# Static permittivity is at least one in equilibrium

## Statement

Let a neutral body in thermal equilibrium at temperature $T$ have Hamiltonian $H_0$ without field. Fixed distant charges produce a uniform external field $E_0$ along a unit vector $\mathbf e$, and $M$ is the component of the body's dipole moment along $\mathbf e$. Then

$$H=H_0-ME_0,\qquad F(E_0)=F(0)-\langle M\rangle E_0-\tfrac12\alpha E_0^2+\dots$$

Here $F$ is the Helmholtz free energy at constant $T$, without the energy of the source field itself. With $\beta=1/k_BT$, energies $w_n$ and zero-field populations $p_n=e^{-\beta w_n}/Z$, the polarisability is

$$\alpha=\sum_{w_n\ne w_m}|M_{nm}|^2\,\frac{p_n-p_m}{w_m-w_n}+\beta\Big[\sum_{w_n=w_m}p_n|M_{nm}|^2-\langle M\rangle^2\Big]. \tag{1}$$

Both parts are non-negative, so $\alpha\ge0$ for every direction $\mathbf e$, and the polarisability tensor is non-negative. For a homogeneous linear dielectric without spontaneous polarisation it follows that every principal relative permittivity obeys

$$\varepsilon_i\ge1 .$$

The inequality is strict when the dipole component along axis $i$ is not a constant on the space of states.

The first part of (1) is called the mixing part: the field mixes states of different energy. The second is the thermal part. It contains the diagonal terms $n=m$ and gives the orientational contribution, in which the field shifts populations between states that already carry different moments.

**Premises.** The states are discrete, the sums converge, the expansion in $E_0$ exists, and the coupling to the field is linear. SI units are used, and $\varepsilon$ denotes relative permittivity.

## The model crystal

The example is a model uniaxial gate oxide with principal permittivities $\varepsilon_\parallel$ along the optic axis $c$ and $\varepsilon_\perp$ across it. All its material parameters are assumed.

- Without mobile ions the permittivity is $\varepsilon_b=$ 7 along $c$ (assumed). Across $c$ it is $\varepsilon_\perp=$ 9 (assumed).
- Two-position sites of density $n_s=$ 10²¹ cm$^{-3}$ (assumed) each hold one elementary charge, compensated by a fixed charge at the midpoint. The positions lie on a line along $c$, at an assumed distance $a=$ 0.1 nm on either side of the midpoint. The site moment is therefore $\pm\mu$ with $\mu=ea$.
- The two positions differ in energy by $u=$ 40 meV (assumed) and are coupled by tunnelling with a matrix element of magnitude $\Delta/2$, where $\Delta=$ 10 meV (assumed).
- Half the sites favour the moment $+\mu$ (label $s=+1$) and half favour $-\mu$ ($s=-1$), so the mean moment without field is zero.
- The sites are independent of each other and respond to the macroscopic field $E$ along $c$.

The Hamiltonian of one site is

$$h_s=-\tfrac12\left(su\,\sigma_z+\Delta\,\sigma_x\right)-\mu E\,\sigma_z ,$$

with Pauli matrices $\sigma_x,\sigma_z$. At $E=0$ its levels are $\mp G/2$ with

$$G=\sqrt{u^2+\Delta^2},$$

which is 41.2 meV here. Reversing both $s$ and $E$ leaves the levels unchanged, so both kinds of site have the same polarisability $\alpha_s$. The linear terms in their mean moments add, and the polarisation is $P=\varepsilon_0(\varepsilon_b-1)E+n_s\alpha_sE$. Hence

$$\varepsilon_\parallel=\varepsilon_b+\frac{n_s\alpha_s}{\varepsilon_0}. \tag{2}$$

The task is to find $\varepsilon_\parallel$ at $T=$ 300 K.

## An attempt that goes wrong

**The derivation in this section is wrong. Its result must not be used.**

*Step 1.* Perturbation theory gives the two levels of a site to second order in the field:

$$w_0(E)=-\frac G2-s\mu\frac uG E-\frac{\mu^2\Delta^2}{G^3}E^2,\qquad
w_1(E)=+\frac G2+s\mu\frac uG E+\frac{\mu^2\Delta^2}{G^3}E^2 .$$

*Step 2.* The free energy is said to change by the thermal average of the level shifts:

$$F(E)-F(0)=\sum_n p_n\left[w_n(E)-w_n(0)\right]. \tag{3}$$

*Step 3.* The linear shifts of sites with $s=+1$ and $s=-1$ cancel in the sum over the crystal. The attempt concludes that first-order shifts have no influence on the polarisability.

*Step 4.* The quadratic shifts remain. With $p_0-p_1=\tanh(G/2k_BT)$ they give

$$\alpha_s^{\text{wrong}}=\frac{2\mu^2\Delta^2}{G^3}\tanh\frac{G}{2k_BT}. \tag{4}$$

*Step 5.* Insertion into (2) gives the wrong answer $\varepsilon_\parallel=$ 7.34. This is below $\varepsilon_\perp$, so the attempt predicts that the crystal polarises less easily along $c$ than across it.

## The symptom

Let the tunnelling vanish at fixed $u>0$. Equation (4) then gives $\alpha_s^{\text{wrong}}=0$: the mobile charges would have no static response.

This limit can be calculated without perturbation theory. For $\Delta=0$ the site has two positions with moments $\pm\mu$ and energies $\mp(su/2+\mu E)$. Boltzmann's distribution gives the mean moment

$$\langle m\rangle_s=\mu\tanh\frac{su+2\mu E}{2k_BT}.$$

The average over $s=\pm1$ vanishes at $E=0$, but its slope there is

$$\alpha_s(\Delta=0)=\frac{\mu^2}{k_BT}\,\operatorname{sech}^2\frac{u}{2k_BT}>0. \tag{5}$$

The field makes one position more probable, and the crystal acquires a moment. Equation (4) misses this response entirely.

The same symptom appears in any classical body. There the energy of each configuration shifts by $-ME_0$, with no quadratic term. If $\langle M\rangle=0$, the averaging rule (3) yields $\alpha=0$. A body of classical dipoles would then have $\varepsilon=1$, however easily its dipoles turn.

A symmetric site does not reveal the fault. For $u=0$ the linear level shifts vanish, and (4) reduces to $(2\mu^2/\Delta)\tanh(\Delta/2k_BT)$, which agrees with the correct result (8) below. A test of the method therefore needs $u\ne0$.

## The faulty line

The fault is equation (3). It holds the populations at their zero-field values, whereas in equilibrium they follow the shifted levels.

The free energy is $F(E)=-k_BT\ln\sum_ne^{-\beta w_n(E)}$. Write $\delta_n=w_n(E)-w_n(0)$ and expand the exponential and the logarithm to second order in $\delta_n$:

$$F(E)-F(0)=\langle\delta\rangle-\frac{\beta}{2}\left(\langle\delta^2\rangle-\langle\delta\rangle^2\right)+\dots \tag{6}$$

The averages use the zero-field populations. Since $\delta_n$ begins with a term linear in the field, its variance begins with a quadratic term. That term has the same order as the quadratic level shift and has to be kept.

Step 3 hides the loss. The *means* of the linear shifts cancel between opposite sites, but the *variances* of independent sites add. The omitted free energy per site is

$$-\frac{\beta}{2}E^2\left[\sum_np_nM_{nn}^2-\Big(\sum_np_nM_{nn}\Big)^2\right],$$

where $M_{nn}$ is the site moment in level $n$. These are the diagonal thermal terms. Because a variance is non-negative, their omission cannot raise the polarisability. The wrong $\alpha_s$ is still non-negative and the wrong permittivity still satisfies $\varepsilon_\parallel\ge1$, so a check of the inequality alone does not expose the slip.

## The mended derivation

### The polarisability is non-negative

Put $\delta M=M-\langle M\rangle$. Replacing $M$ by $\delta M$ changes $F$ by a term linear in $E_0$, so $\alpha$ stays the same. The first-order term of the partition function now vanishes. The second-order term of its Dyson expansion is

$$Z_2=E_0^2\int_0^\beta d\tau_1\int_0^{\tau_1}d\tau_2\;g(\tau_1-\tau_2),\qquad
g(\tau)=\operatorname{Tr}\left[e^{-(\beta-\tau)H_0}\,\delta M\,e^{-\tau H_0}\,\delta M\right].$$

The trace is cyclic, so $g(\tau)=g(\beta-\tau)$. The double integral equals $\int_0^\beta(\beta-\tau)g(\tau)\,d\tau$, and the symmetry turns this into $\tfrac{\beta}{2}\int_0^\beta g(\tau)\,d\tau$. From $F=-k_BT\ln Z$ the second-order free energy is $-k_BT\,Z_2/Z=-\tfrac12\alpha E_0^2$, with

$$\alpha=\frac1Z\int_0^\beta g(\tau)\,d\tau=\sum_{n,m}|\delta M_{nm}|^2K_{nm},\qquad
K_{nm}=\frac1Z\int_0^\beta e^{-(\beta-\tau)w_n-\tau w_m}\,d\tau. \tag{7}$$

The integrand of $K_{nm}$ is positive, hence $K_{nm}>0$ and $\alpha\ge0$. Equality requires every $\delta M_{nm}$ to vanish, which means that $M$ is a constant.

Evaluation of the integral gives

$$K_{nm}=\frac{p_n-p_m}{w_m-w_n}\quad(w_n\ne w_m),\qquad K_{nm}=\beta p_n\quad(w_n=w_m).$$

Since $\delta M_{nm}=M_{nm}$ for $n\ne m$, and $\sum_np_nM_{nn}=\langle M\rangle$, equation (1) follows. The diagonal terms enter through the same positive integral as the others, and nothing permits their removal.

In a classical body the partition function is an integral over configurations weighted by $e^{-\beta(H_0-ME_0)}$. Two derivatives of its logarithm give

$$\alpha=\frac{\langle M^2\rangle-\langle M\rangle^2}{k_BT}.$$

Here the whole polarisability is of the thermal kind.

### From the body to the permittivity

Take an ellipsoid of volume $V$ cut with its axes along the principal dielectric axes, and apply $E_0$ along axis $i$. Let $N$ be the depolarisation factor for that axis. The inner field is uniform, and

$$E=E_0-\frac{NP}{\varepsilon_0},\qquad P=\varepsilon_0(\varepsilon_i-1)E .$$

Elimination of $E$ gives

$$\alpha=\frac{VP}{E_0}=\varepsilon_0V\,\frac{\varepsilon_i-1}{1+N(\varepsilon_i-1)} .$$

For a needle along axis $i$, $N$ tends to zero as the ratio of length to width grows. Choose a needle so slender that $N|\varepsilon_i-1|<1$. The denominator is then positive, and $\alpha\ge0$ requires $\varepsilon_i\ge1$. If $\alpha>0$, then $\varepsilon_i>1$. Repeating the argument with a needle along each axis covers all principal values.

The needle matters. For a sphere, $N=1/3$, and the value $\varepsilon_i=-3$ would also give a positive $\alpha$. A sufficiently slender needle excludes it.

Convexity in the displacement $D$ is a weaker condition. The free-energy density $D^2/(2\varepsilon_0\varepsilon_i)$ is convex for every $\varepsilon_i>0$, including $\varepsilon_i=1/2$. The needle excludes this value as well, since its polarisability would be negative.

### The site polarisability

The eigenstates of a site at zero field have the matrix elements

$$M_{00}=-M_{11}=s\mu\frac uG,\qquad |M_{01}|=\mu\frac\Delta G .$$

The mean moment of the site is $s\mu(u/G)\tanh(G/2k_BT)$. The variance of its diagonal moments is therefore

$$\frac{\mu^2u^2}{G^2}\left(1-\tanh^2\frac{G}{2k_BT}\right)=\frac{\mu^2u^2}{G^2}\operatorname{sech}^2\frac{G}{2k_BT}.$$

With both parts of (1) the site polarisability is

$$\alpha_s=\frac{2\mu^2\Delta^2}{G^3}\tanh\frac{G}{2k_BT}+\frac{\mu^2u^2}{G^2k_BT}\operatorname{sech}^2\frac{G}{2k_BT}. \tag{8}$$

For $\Delta\to0$ at fixed $u>0$ the first term vanishes and the second becomes (5), so the symptom is gone.

Equation (8) also follows from the site's free energy in a field,

$$F_s(E)=-k_BT\ln\left[2\cosh\frac{\sqrt{(su+2\mu E)^2+\Delta^2}}{2k_BT}\right],$$

as $\alpha_s=-F_s''(0)$. This route uses no perturbation theory for the levels and confirms both terms.

## Size of the error

At 300 K the model crystal has the following values.

| Quantity | Wrong attempt | Mended derivation |
|---|---:|---:|
| Permittivity without sites, $\varepsilon_b$ | 7 | 7 |
| Mixing contribution | 0.342 | 0.342 |
| Orientational contribution | omitted | 3.70 |
| $\varepsilon_\parallel$ | 7.34 | 11.0 |
| $\varepsilon_\perp$ | 9 | 9 |
| $\varepsilon_\parallel-\varepsilon_\perp$ | −1.66 | 2.04 |

The slip lowers $\varepsilon_\parallel$ by 3.70, which is 33.5 % of the correct value. It also reverses the sign of the anisotropy: the correct $\varepsilon_\parallel$ exceeds $\varepsilon_\perp$. For a parallel-plate film of given thickness with $c$ normal to the plates, the capacitance per area is proportional to $\varepsilon_\parallel$ and is underestimated by the same percentage.

The wrong and the mended $\varepsilon_\parallel$ are compared as functions of the energy difference $u$, with $T=$ 300 K, $\Delta=$ 10 meV and the other parameters of the model crystal held fixed. The two curves meet at $u=0$, but the wrong one falls much faster as $u$ grows. At the model crystal's $u=$ 40 meV they lie on opposite sides of $\varepsilon_\perp$.

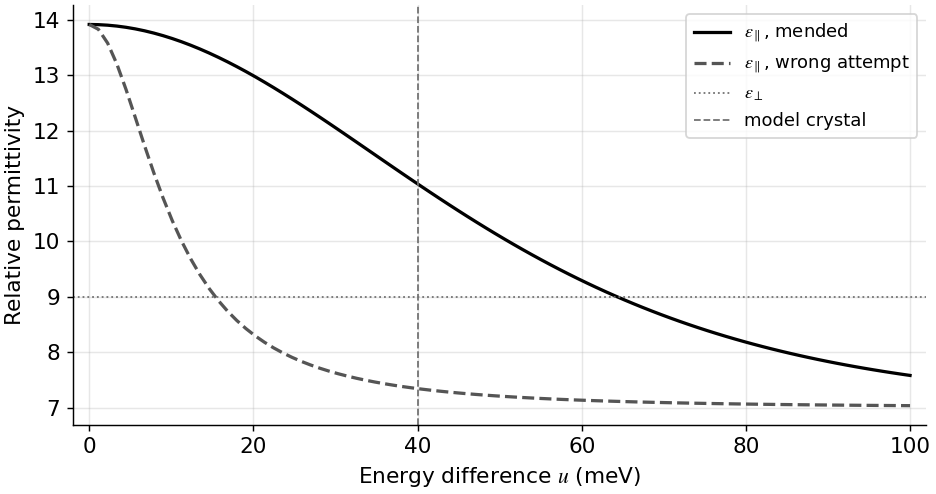

With the other parameters fixed, the absolute error depends on temperature through $x\operatorname{sech}^2x$, where $x=G/2k_BT$. Its derivative vanishes when

$$x\tanh x=\tfrac12 .$$

The left side rises steadily from zero for $x>0$, so there is one solution, $x=$ 0.772, and it marks the maximum. The corresponding temperature is 310 K. The error at 300 K lies less than one percent below this maximum.